HALF-ORDER HYDROGEN LAW FOR TUNGSTEN FROM WF6: MARGIN COMMENTS

The law under comment is

R = k (K_H P_H)^(1/2) · K_W P_W / (1 + K_W P_W).   (1)

R counts tungsten atoms deposited per unit area and time. P_H and P_W are the partial pressures of H2 and WF6 at the surface. K_H and K_W are adsorption constants with the unit of inverse pressure, and k has the unit of R.

Comment 1. Which reactions does the law describe?

Let * be a site that holds a hydrogen atom and # a site that holds a tungsten fluoride. The steps are

H2 + 2* ⇌ 2 H*
WF6 + # ⇌ WF6#
H* + WFj# → HF + WF(j−1)# + *,   j = 6, 5, 4, 3, 2, 1.

For j = 1 the product "WF0#" is a tungsten atom built into the film, with a vacant # site restored on top of it. Three times the first step, once the second and once each of the six removals add up to

WF6 + 3 H2 → W + 6 HF.

The premises are these.

(a) The two kinds of site are separate, and the number of each per unit area stays fixed as the film grows.
(b) Sites of one kind are equivalent, adsorbed species do not interact, and the occupations of neighbouring sites are uncorrelated.
(c) HF leaves at once and does not react back. No other reaction path contributes.
(d) Coverages are steady. The gas is ideal and has the temperature of the surface.

Further premises, namely sparse hydrogen, adsorption equilibrium and a slow first removal, enter below where they are used.

Comment 2. Where does the square root come from?

Let θ_H be the occupied fraction of * sites. A molecule that dissociates needs two vacant neighbours, and by premise (b) a pair is vacant with probability (1 − θ_H)². Desorption needs two occupied neighbours, with probability θ_H². Counting H2 molecules per unit area and time, equilibrium means

a_H P_H (1 − θ_H)² = d_H θ_H².

Set K_H = a_H/d_H and s = (K_H P_H)^(1/2). Both θ_H and 1 − θ_H are positive, so the positive root applies:

θ_H/(1 − θ_H) = s,   hence   θ_H = s/(1 + s).

"Sparse" means s ≪ 1, and then θ_H ≈ s. The replacement overstates the coverage by the factor 1 + s. The local order of the coverage in hydrogen, before the replacement, is

d ln θ_H / d ln P_H = 1/2 − (1/2) s/(1 + s) = (1 − θ_H)/2.

The half order is therefore the sparse limit of an order that falls as the * sites fill.

Comment 3. Where does the fluoride factor come from?

Let θ_W be the fraction of # sites that hold WF6. Suppose for now that the lower fluorides WF5 to WF occupy a vanishing fraction; Comment 5 gives the condition. WF6 adsorbs whole and needs one vacant site. Equilibrium then reads

a_W P_W (1 − θ_W) = d_W θ_W,

and with K_W = a_W/d_W

θ_W = K_W P_W/(1 + K_W P_W).

Its local order in WF6 is d ln θ_W/d ln P_W = 1/(1 + K_W P_W) = 1 − θ_W. This runs from 1 on an almost empty set of # sites to 0 on a full one.

Comment 4. Why is the rate a plain product, and what is k?

Let there be N # sites per unit area, each with z neighbouring * sites. Let ν be the reaction rate of one neighbouring pair H* and WF6#. A # site holds WF6 with probability θ_W, and each neighbour holds H with probability θ_H, independently by premises (a) and (b). The first removal therefore runs at

R = N z ν θ_H θ_W = k θ_H θ_W,   k = N z ν.

In the steady state each WF6 that loses its first fluorine ends as one deposited atom, because premise (c) leaves it no way back. The rate of the first removal is thus the deposition rate. Inserting θ_H ≈ s and the result of Comment 3 gives (1). Its two limits are

K_W P_W ≪ 1:   R = k (K_H P_H)^(1/2) K_W P_W,   half order in H2, first order in WF6;
K_W P_W ≫ 1:   R = k (K_H P_H)^(1/2),   half order in H2, zero order in WF6.

Comment 5. Six hydrogen atoms are used per tungsten atom. Why is the order not 3?

Six atoms would suggest (P_H^(1/2))⁶ = P_H³. That would follow if all six had to meet in one event. Here they arrive one at a time. Write θ_j for the coverage of WFj and k_j for its rate constant, so that θ_6 = θ_W and k_6 = k. Steady coverages of the lower fluorides require equal rates along the chain:

k_6 θ_H θ_6 = k_5 θ_H θ_5 = … = k_1 θ_H θ_1 = R.

The factor θ_H cancels from the ratios, θ_j/θ_6 = k/k_j. The total fluoride coverage is

θ_6 + θ_5 + … + θ_1 = (1 + σ) θ_W,   σ = k/k_5 + k/k_4 + k/k_3 + k/k_2 + k/k_1.

The number σ does not depend on either pressure. Calling the first removal slow means σ ≪ 1, and this is the condition that Comment 3 borrowed.

Comment 6. Can WF6 be in adsorption equilibrium while it is being consumed?

Put the consumption into the balance, and count all fluorides among the occupied sites:

a_W P_W [1 − (1 + σ) θ_W] = (d_W + k θ_H) θ_W.

Solving for the coverage gives

θ_W = a_W P_W / [d_W + k θ_H + (1 + σ) a_W P_W].   (2)

This returns the isotherm of Comment 3 when σ ≪ 1 and k θ_H ≪ d_W. The second inequality says that an adsorbed WF6 desorbs far more often than it reacts.

At fluoride saturation, a_W P_W ≫ d_W + k θ_H, neither inequality is needed. Equation (2) then gives θ_W = 1/(1 + σ), and

R = k θ_H/(1 + σ) = θ_H / (1/k_6 + 1/k_5 + 1/k_4 + 1/k_3 + 1/k_2 + 1/k_1).

The six removals act like resistances in series. The rate is still proportional to θ_H and independent of P_W. Under the stated premises, the saturated orders therefore do not tell which of the six removals is slow.

Comment 7. Can hydrogen be in equilibrium while it is being consumed?

Each deposited atom takes three H2 molecules. Take fluoride saturation with σ ≪ 1, so that R = k θ_H, and sparse hydrogen. The balance is

a_H P_H = d_H θ_H² + 3 k θ_H.

With b = 3k/d_H this is θ_H² + b θ_H − K_H P_H = 0, whose positive root is

θ_H = [−b + (b² + 4 K_H P_H)^(1/2)]/2.

Differentiation gives the local order

d ln R/d ln P_H = (1/2) [1 + b/(b² + 4 K_H P_H)^(1/2)].

It tends to 1/2 when b² ≪ 4 K_H P_H and to 1 when b² ≫ 4 K_H P_H. In the second case θ_H = K_H P_H/b and R = a_H P_H/3, so every adsorbed hydrogen molecule is used up. The cause is that recombination falls as θ_H² while consumption falls as θ_H, so at low pressure consumption wins.

The half order at saturation thus needs a window bounded on both sides:

(b/2)² ≪ K_H P_H ≪ 1.   (3)

The lower bound secures equilibrium and the upper bound secures sparseness.

Comment 8. What do the separate sites contribute?

Let hydrogen and WF6 compete for one kind of site, with vacant fraction v and the other premises kept. Equilibrium gives θ_H = s v and θ_W = K_W P_W v. The fractions add to 1, so v = 1/(1 + s + K_W P_W), and

R' = k' s K_W P_W/(1 + s + K_W P_W)².

For K_W P_W ≫ 1 + s this becomes R' = k' s/(K_W P_W). The order in H2 is still 1/2, but the order in WF6 is −1, because the fluoride crowds out the hydrogen it needs. For K_W P_W ≫ 1 + s the two models thus differ in their WF6 order, 0 against −1, while the half order in H2 is common to both.

Comment 9. Does zero order mean that the WF6 fraction of the feed has no effect?

Zero order refers to a change of P_W at fixed P_H. At fixed total pressure P of an H2–WF6 mixture, more WF6 means less H2. With WF6 mole fraction x and u = K_W P, law (1) reads

R = k (K_H P)^(1/2) (1 − x)^(1/2) u x/(1 + u x).

Setting the derivative of ln R to zero,

−1/[2(1 − x)] + 1/[x(1 + u x)] = 0,   so   u x² + 3x − 2 = 0.

The left side of the quadratic rises steadily for x > 0, from −2 at x = 0 to u + 1 at x = 1. There is one root between, and it is a maximum of R because R vanishes at both ends:

x_max = 4/[3 + (9 + 8u)^(1/2)].

Beyond x_max, added WF6 lowers the rate at fixed total pressure.

Comment 10. Which energy does an Arrhenius plot of R show?

Let k = k⁰ exp(−E/k_B T), K_H = K_H⁰ exp(−ΔH_H/k_B T) and K_W = K_W⁰ exp(−ΔH_W/k_B T), with constant prefactors and energies. ΔH_H is counted per H2 molecule and is negative for exothermic adsorption. At fixed partial pressures, (1) gives

E_app = −d ln R/d(1/k_B T) = E + ΔH_H/2 + (1 − θ_W) ΔH_W.

The half power of K_H becomes half of the adsorption enthalpy. At fluoride saturation the last term drops out.

Comment 11. Numbers for a hot-wall reactor.

Take 300 °C, a total pressure of 0.3 torr and a WF6 mole fraction of 0.1, the rest being H2. Conversion is taken as so small that these are also the conditions at the surface. The partial pressures are P_H = 36.0 Pa and P_W = 4.00 Pa.

The surface is a model with these assumed parameters at the stated temperature: K_H = 10⁻⁵ Pa⁻¹, K_W = 8 Pa⁻¹, k = 2.5 × 10¹⁶ cm⁻² s⁻¹ and σ = 0. The model film has an assumed density of 6 × 10²² atoms per cm³. All results below belong to this model.

Coverages and rate from (1):

s = (K_H P_H)^(1/2) = 0.0190
θ_W = K_W P_W/(1 + K_W P_W) = 0.970
R = k s θ_W = 4.60 × 10¹⁴ cm⁻² s⁻¹

Dividing R by the atomic density gives a film growth of 4.60 nm in one minute.

To test the equilibria, the adsorption rates on an empty surface are written as sticking probability times the Hertz–Knudsen flux, a P = S P/(2π m k_B T)^(1/2), which holds for an ideal gas in thermal equilibrium. The assumed sticking probabilities are S_H = 0.01 and S_W = 0.5. The desorption constants follow from d = a/K. This gives

k s/d_W = 0.0119,
(b/2)² = 2.34 × 10⁻¹¹ and K_H P_H = 3.60 × 10⁻⁴.

The first number is the ratio of reaction to desorption for adsorbed WF6, and the second line places the model inside window (3).

As K_H P_H rises, the hydrogen order falls from 1 to a broad plateau at 1/2 and then towards 0, and the model reactor lies on the plateau. The curve is the local order d ln R/d ln P_H at fluoride saturation with σ = 0 and b = 9.68 × 10⁻⁶ held fixed, from the balance of Comment 7 with the vacancy factor (1 − θ_H)² restored. The outer vertical lines mark the two bounds of window (3), where the order is already changing.

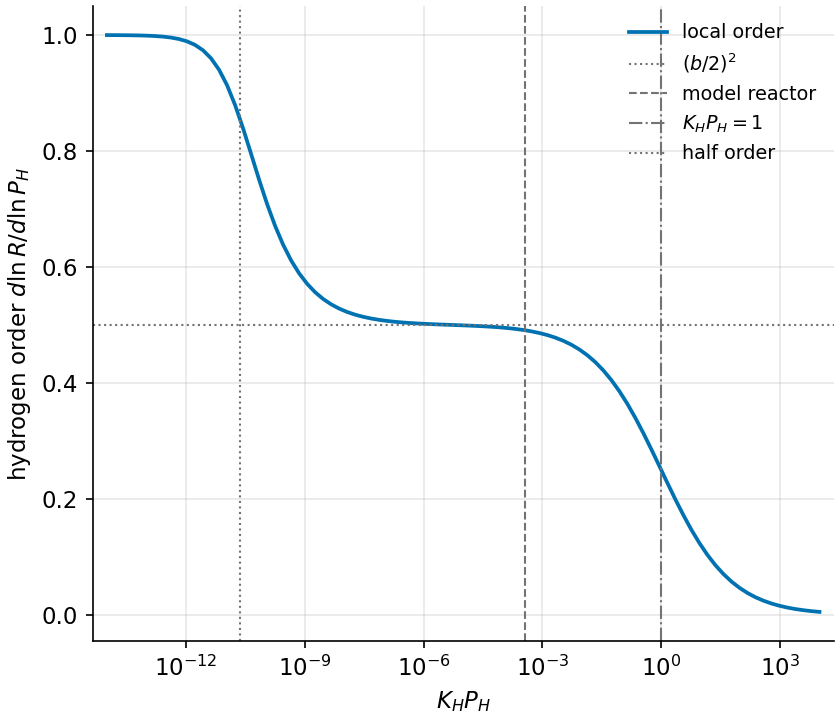

Now drop both the sparse and the equilibrium approximations and solve the two steady balances together:

a_H P_H (1 − θ_H)² = d_H θ_H² + 3 k θ_H θ_W,
θ_W = a_W P_W/(d_W + k θ_H + a_W P_W).

The numerical root is θ_H = 0.0186, and k θ_H θ_W = 4.51 × 10¹⁴ cm⁻² s⁻¹. Law (1) lies above this by 1.96 %. Doubling P_H at fixed P_W in the full balances gives a mean hydrogen order of 0.489, against 1/2 from the law.

For WF6, (1) gives R(P_W/2)/R(P_W) = (1 + K_W P_W)/(2 + K_W P_W) at fixed P_H. Halving the WF6 pressure thus lowers the rate by 2.94 %. At fixed total pressure the rate peaks at x_max = 0.0745, below the mole fraction chosen here.

Finally, assume E = 1.2 eV, ΔH_H = −0.8 eV and ΔH_W = −1.2 eV. Comment 10 gives E_app = 0.764 eV, and d ln R/dT = E_app/(k_B T²) amounts to 2.70 % per kelvin. In this model a wall temperature difference of 2 K changes ln R by more than halving the WF6 pressure does.